Light absorbed just above a semiconductor's gap $E_g$ creates an electron and a hole that attract each other. The figure shows how much this attraction matters in an unbroadened effective-mass model with dielectric constant 15.9, where the exciton binding energy $Ry^*$ is 1.5 meV. The black curve is the exact absorption above the gap; the others stop at a given power of the attraction.

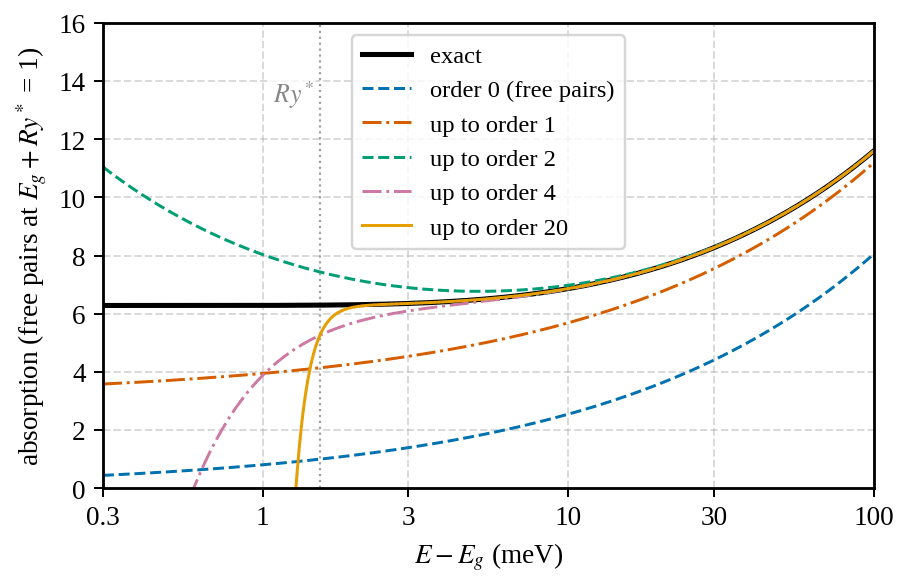

**Prediction: double the dielectric constant, keeping the masses, the gap and the optical prefactor fixed.** The attraction halves and $Ry^*$, which goes as its square, falls to 0.39 meV. Keep today's vertical unit, so that the blue free-pair curve stays where it is.

Start at 100 meV. Blue stands at about 8.0, the first-order curve at 11.2 and black at 11.6. The first-order part, 3.2, should halve. The remaining 0.4 is almost all second order, since the teal curve has already merged with black, so it should fall to a quarter. The new excess is $1.6 + 0.1 = 1.7$, which puts black near 9.7. The attraction would then add about 20% to the free-pair absorption, against 45% now. Even at an energy some 260 times the new binding energy, it isn't negligible.

Now follow black to the left edge, where it runs flat. This plateau scales as $\sqrt{Ry^*}$, so it should drop to half the height you read there. It remains a step: weaker attraction lowers it but doesn't bring back the square-root onset of free pairs. What shrinks faster is the flat range, which should end at a quarter of its present energy.

The steep fall of the 20th-order curve should move by the same factor, because the full series converges only above $Ry^*$. Find where that curve now reaches zero and divide by four: the new crossing should lie just inside the left edge of the plot. Over nearly the whole energy range drawn, the attraction could then be treated order by order. At the gap itself it would still have to be treated exactly.

Time and hardware: a run of the calculation behind this took 0.03 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
